\section*{From hydroxyl-limited to ligand-limited uptake}

\subsection*{What I count}

A metal reactant $\mathrm{ML}_n$ meets an oxide surface that carries hydroxyl groups. I want the largest areal density of metal that one reactant pulse can leave behind, as a function of the hydroxyl density at the start of the pulse. All densities are numbers of groups per unit projected surface area:
\begin{align*}
h &\equiv c_{\mathrm{OH}} && \text{OH groups present before the pulse,}\\
\lambda &\equiv c_{\mathrm{L,max}} && \text{largest density of retained ligands,}\\
u &\equiv c_{\mathrm{M}} && \text{metal atoms bound after pulse and purge.}
\end{align*}
I write $U(h)$ for the maximum of $u$ at given $h$.

My premises are these.

\begin{enumerate}
\item Metal binds by ligand exchange. A molecule that consumes $j$ hydroxyls releases $j$ molecules of HL and keeps $n-j$ ligands:
\begin{equation}
\mathrm{ML}_n + j\,\mathrm{OH}^{*} \longrightarrow (\mathrm{O}^{*})_j\mathrm{ML}_{n-j} + j\,\mathrm{HL(g)} .
\end{equation}
The star marks a group attached to the surface.
\item Each bound metal has consumed at least one OH and at most $J$, so $1\le j\le J$, with $2\le J<n$.
\item Nothing else changes the count. No metal binds by opening an oxygen bridge, no intact molecule survives the purge, no HL stays on the surface, and no OH is created during the pulse.
\item The density of retained ligands cannot exceed $\lambda$, which depends neither on $h$ nor on how the values of $j$ are distributed.
\item Reactant supply and time are sufficient, and the positions of the OH groups impose no restriction beyond the limit $J$. Every set of non-negative densities that satisfies the balances below is therefore allowed. The area is large enough to treat densities as continuous.
\end{enumerate}

\subsection*{The two balances}

Let $a_j\ge 0$ be the density of metal atoms that have consumed $j$ hydroxyls. The metal density is the sum over all kinds,
\begin{equation}
u=\sum_{j=1}^{J} a_j .
\end{equation}
The consumed hydroxyls, with density $r$, cannot outnumber those present at the start:
\begin{equation}
r=\sum_{j=1}^{J} j\,a_j\le h .
\end{equation}
Each metal of kind $j$ keeps $n-j$ ligands, so the retained ligand density $\ell$ obeys
\begin{equation}
\ell=\sum_{j=1}^{J}(n-j)\,a_j = nu-r\le\lambda .
\end{equation}
The problem is now a linear one: maximise $u$ under these two inequalities and $a_j\ge0$. I first find upper bounds, then show that they can be reached.

\subsection*{Three upper bounds}

\textbf{Hydroxyl bound.} Since $j\ge1$ for every bound metal,
\begin{equation}
u=\sum_j a_j\le\sum_j j\,a_j=r\le h .
\end{equation}

\textbf{Ligand bound.} Every ligand that arrives is either retained or released, so $nu=\ell+r$. I insert the largest permitted value of each term:
\begin{equation}
nu=\ell+r\le\lambda+h
\quad\Longrightarrow\quad
u\le\frac{\lambda+h}{n}.
\end{equation}
The hydroxyl density enters here because each OH removes one ligand and thereby makes room.

\textbf{Saturation bound.} A metal keeps at least $n-J$ ligands, hence
\begin{equation}
(n-J)\,u\le\ell\le\lambda
\quad\Longrightarrow\quad
u\le\frac{\lambda}{n-J}.
\end{equation}

Together they give
\begin{equation}
u\le\min\left[h,\;\frac{\lambda+h}{n},\;\frac{\lambda}{n-J}\right].
\end{equation}

\subsection*{Where the bounds exchange roles}

The first two bounds are equal at a density $h^{*}$ with
\begin{equation}
h^{*}=\frac{\lambda+h^{*}}{n}
\;\Longrightarrow\;
(n-1)h^{*}=\lambda
\;\Longrightarrow\;
h^{*}=\frac{\lambda}{n-1}.
\end{equation}
The second and third are equal at $h^{\mathrm{up}}$, where
\begin{equation}
\frac{\lambda+h^{\mathrm{up}}}{n}=\frac{\lambda}{n-J}
\;\Longrightarrow\;
h^{\mathrm{up}}=\frac{n\lambda}{n-J}-\lambda=\frac{J\lambda}{n-J}.
\end{equation}
Their order follows from the difference
\begin{equation}
h^{\mathrm{up}}-h^{*}=\lambda\,\frac{J(n-1)-(n-J)}{(n-J)(n-1)}
=\frac{n(J-1)\lambda}{(n-J)(n-1)}>0 ,
\end{equation}
which is positive because $J\ge2$. There are thus three successive ranges of $h$. By ``low to moderate'' hydroxyl density I mean $0\le h\le h^{\mathrm{up}}$, the first two of them.

\subsection*{The bounds are reached}

An upper bound becomes the maximum once I exhibit a set of $a_j$ that attains it.

\textbf{Range I, $0\le h\le h^{*}$.} I let every OH bind its own metal: $a_1=h$, all other $a_j=0$. Then $u=h$ and $r=h$. The retained ligands amount to
\begin{equation}
\ell=(n-1)h\le(n-1)h^{*}=\lambda ,
\end{equation}
so the ligand limit is respected and $U=h$.

\textbf{Range II, $h^{*}\le h\le h^{\mathrm{up}}$.} I use two kinds of metal, $j=1$ and $j=J$, and require both balances to be full:
\begin{align}
a_1+J\,a_J&=h,\\
(n-1)a_1+(n-J)a_J&=\lambda .
\end{align}
Adding the two equations gives $n(a_1+a_J)=\lambda+h$, so the total is $u=(\lambda+h)/n$. Subtracting $a_1+a_J=u$ from the first equation gives $(J-1)a_J=h-u$, and $a_1=u-a_J$ completes the solution:
\begin{equation}
a_J=\frac{h-u}{J-1},\qquad
a_1=\frac{Ju-h}{J-1}.
\end{equation}
Both must be non-negative. The condition $a_J\ge0$ means $h\ge(\lambda+h)/n$, which is $h\ge h^{*}$. The condition $a_1\ge0$ means $J(\lambda+h)\ge nh$, which is $h\le h^{\mathrm{up}}$. Both hold throughout range II, so $U=(\lambda+h)/n$.

\textbf{Range III, $h\ge h^{\mathrm{up}}$.} I take $a_J=\lambda/(n-J)$ and no other kind. The ligand limit is full, and the consumed hydroxyls are $J\lambda/(n-J)=h^{\mathrm{up}}\le h$. Hence $U=\lambda/(n-J)$, independent of $h$.

For low to moderate hydroxyl density the result is therefore
\begin{equation}
\boxed{\;
c_{\mathrm{M}}^{\max}=\min\left[c_{\mathrm{OH}},\;
\frac{c_{\mathrm{L,max}}+c_{\mathrm{OH}}}{n}\right],
\qquad
c_{\mathrm{OH}}^{*}=\frac{c_{\mathrm{L,max}}}{n-1}
\;}
\end{equation}
under the five premises and for $c_{\mathrm{OH}}\le Jc_{\mathrm{L,max}}/(n-J)$.

If a metal could lose all its ligands, $J=n$, the saturation bound would reduce to $0\le\lambda$ and say nothing about $u$. The construction of range II would then hold for every $h\ge h^{*}$, because $a_1\ge0$ becomes $\lambda+h\ge h$.

\subsection*{What the first premise about OH does}

To see which premise creates the hydroxyl-limited branch, I briefly admit $j=0$: metals that bind without consuming OH and keep all $n$ ligands. The ligand bound survives, since its derivation did not use $j\ge1$. For $h\le h^{*}$ I can now choose
\begin{equation}
a_1=h,\qquad a_0=\frac{\lambda+h}{n}-h\ge0 ,
\end{equation}
which retains $(n-1)h+na_0=\lambda$ ligands and reaches $u=(\lambda+h)/n$. At $h=0$ this altered model takes up $\lambda/n$, whereas the original one takes up nothing. The branch $U=h$ is thus the consequence of requiring an OH for every metal. I return to that requirement from here on.

\subsection*{Signatures on the two sides}

The composition at maximum uptake differs between the ranges. In range I, I write
\begin{equation}
h-u=(h-r)+\sum_j(j-1)a_j .
\end{equation}
Both terms on the right are non-negative, so $u=h$ forces both to vanish. All OH is consumed and every metal has $j=1$. In range II,
\begin{equation}
\lambda+h-nu=(h-r)+(\lambda-\ell),
\end{equation}
and $u=(\lambda+h)/n$ forces $r=h$ and $\ell=\lambda$. The mean number of HL molecules released per bound metal is then
\begin{equation}
\frac{r}{u}=
\begin{cases}
1, & h\le h^{*},\\[2pt]
\dfrac{nh}{\lambda+h}, & h^{*}\le h\le h^{\mathrm{up}} .
\end{cases}
\end{equation}
It rises from 1 at the crossover to $J$ at $h^{\mathrm{up}}$.

The sensitivities change as well. Inside range I, $\partial U/\partial h=1$ and $\partial U/\partial\lambda=0$. Inside range II, both derivatives equal $1/n$. Adding an OH thus brings one metal below the crossover and $1/n$ of a metal above it.

The mass gained per area, after the purge and before the co-reactant, follows from the same counts. With masses $m_{\mathrm M}$, $m_{\mathrm L}$ and $m_{\mathrm H}$ of the metal atom, ligand and hydrogen atom,
\begin{equation}
\mu=u(m_{\mathrm M}+nm_{\mathrm L})-r(m_{\mathrm L}+m_{\mathrm H})
=um_{\mathrm M}+\ell m_{\mathrm L}-rm_{\mathrm H}.
\end{equation}
At maximum uptake its slope is
\begin{equation}
\frac{d\mu}{dh}=
\begin{cases}
m_{\mathrm M}+(n-1)m_{\mathrm L}-m_{\mathrm H}, & h<h^{*},\\[2pt]
m_{\mathrm M}/n-m_{\mathrm H}, & h^{*}<h<h^{\mathrm{up}} .
\end{cases}
\end{equation}
The ligand mass drops out of the second slope because the retained ligand density stays at $\lambda$.

\subsection*{A surface with uneven OH density}

Suppose the surface consists of large patches with different $h$ but the same $\lambda$, each reaching its own maximum. The function $U$ is a minimum of straight lines and is therefore concave. Jensen's inequality gives
\begin{equation}
\langle U(h)\rangle\le U(\langle h\rangle),
\end{equation}
where the brackets denote an area average. For a uniform distribution of $h$ between $h^{*}-w$ and $h^{*}+w$, contained in ranges I and II, I can evaluate the deficit. With $x=h-h^{*}$,
\begin{equation}
\langle U\rangle-h^{*}
=\frac{1}{2w}\left[\int_{-w}^{0}x\,dx+\int_0^w\frac{x}{n}\,dx\right]
=-\frac{w}{4}\left(1-\frac1n\right).
\end{equation}
Uneven hydroxylation centred on the crossover thus lowers the average uptake, although the mean OH density is unchanged.

\subsection*{A ligand cap from disc packing}

For a numerical value of $\lambda$ I represent each retained ligand by a disc of radius $\rho$ in the surface plane and forbid overlap. By the Thue--Fejes T\'oth theorem, no packing of equal discs in the plane is denser than the hexagonal one. Its primitive vectors are $(2\rho,0)$ and $(\rho,\sqrt3\,\rho)$. They span an area $2\sqrt3\,\rho^2$ that contains one disc, so
\begin{equation}
\lambda=\frac{1}{2\sqrt3\,\rho^2}.
\end{equation}
I assume that the retained ligands can reach this packing.

\subsection*{Illustration: tetrakis(dimethylamido)zirconium on annealed silica}

The reactant is $\mathrm{Zr(NMe_2)_4}$, with Me a methyl group, so $n=4$ and HL is dimethylamine. I treat a model of its first pulse on silica. The assumed parameters are a disc radius $\rho=0.25$ nm and a limit of $J=2$ hydroxyls per Zr. I compare two surfaces: A, after a mild anneal, with an assumed $h=2.5$ nm$^{-2}$, and B, after a harsher anneal, with an assumed $h=1.0$ nm$^{-2}$.

The ligand cap and the two limits of range II are
\begin{align*}
\lambda&=4.62\ \mathrm{nm^{-2}},\\
h^{*}&=\lambda/3=1.54\ \mathrm{nm^{-2}},\\
h^{\mathrm{up}}&=\lambda=4.62\ \mathrm{nm^{-2}} .
\end{align*}
Surface A lies between $h^{*}$ and $h^{\mathrm{up}}$ and is ligand-limited. Surface B lies below $h^{*}$ and is hydroxyl-limited. Hence
\begin{align*}
U_{\mathrm A}&=\frac{\lambda+h_{\mathrm A}}{4}=1.78\ \mathrm{nm^{-2}},\\
U_{\mathrm B}&=h_{\mathrm B}=1\ \mathrm{nm^{-2}} .
\end{align*}

On A, the zirconium divides into $a_1=1.06$ nm$^{-2}$ bound through one oxygen and $a_2=0.720$ nm$^{-2}$ bound through two. With the atomic and ligand masses $m_{\mathrm M}=91.224$ amu, $m_{\mathrm L}=44.077$ amu and $m_{\mathrm H}=1.008$ amu, the counts give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity at maximum uptake & A & B\\
\hline
Zr uptake (nm$^{-2}$) & 1.78 & 1\\
Retained ligands (nm$^{-2}$) & 4.62 & 3\\
HL released per Zr & 1.40 & 1\\
Mass gain (amu nm$^{-2}$) & 363 & 222\\
\hline
\end{tabular}
\end{center}

Going from A to B removes 60\% of the hydroxyls but 44\% of the maximum zirconium uptake. The two slopes account for the whole decrease:
\begin{equation}
U_{\mathrm A}-U_{\mathrm B}
=\frac{h_{\mathrm A}-h^{*}}{4}+(h^{*}-h_{\mathrm B})
=0.240+0.540
=0.780\ \mathrm{nm^{-2}} .
\end{equation}
The first part is lost at a quarter of a Zr atom per OH. Below the crossover each further OH removed costs one Zr atom.

The plot below shows the maximum zirconium uptake $U$ against the initial hydroxyl density $h$, with $n=4$, $J=2$ and $\lambda=4.62$ nm$^{-2}$ held fixed. The curve bends at $h^{*}$, between surfaces B and A, where its slope drops from 1 to 1/4, and it becomes flat at $h^{\mathrm{up}}$.

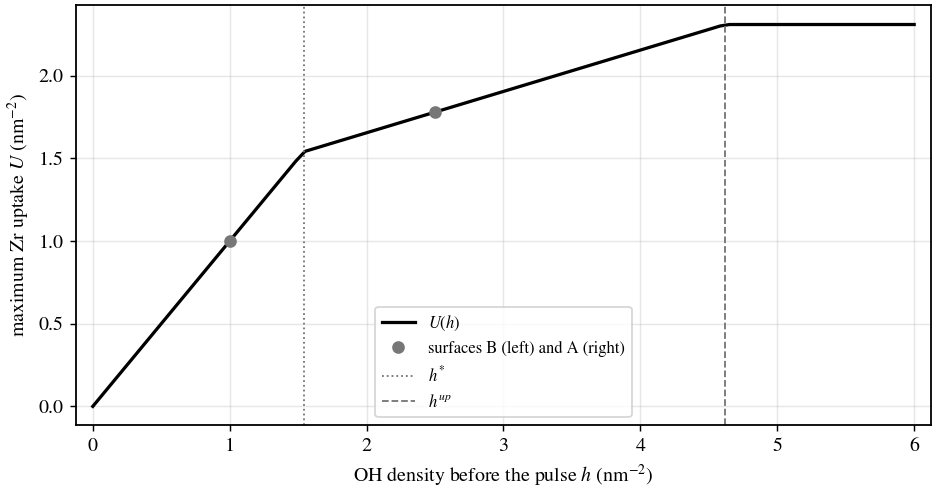

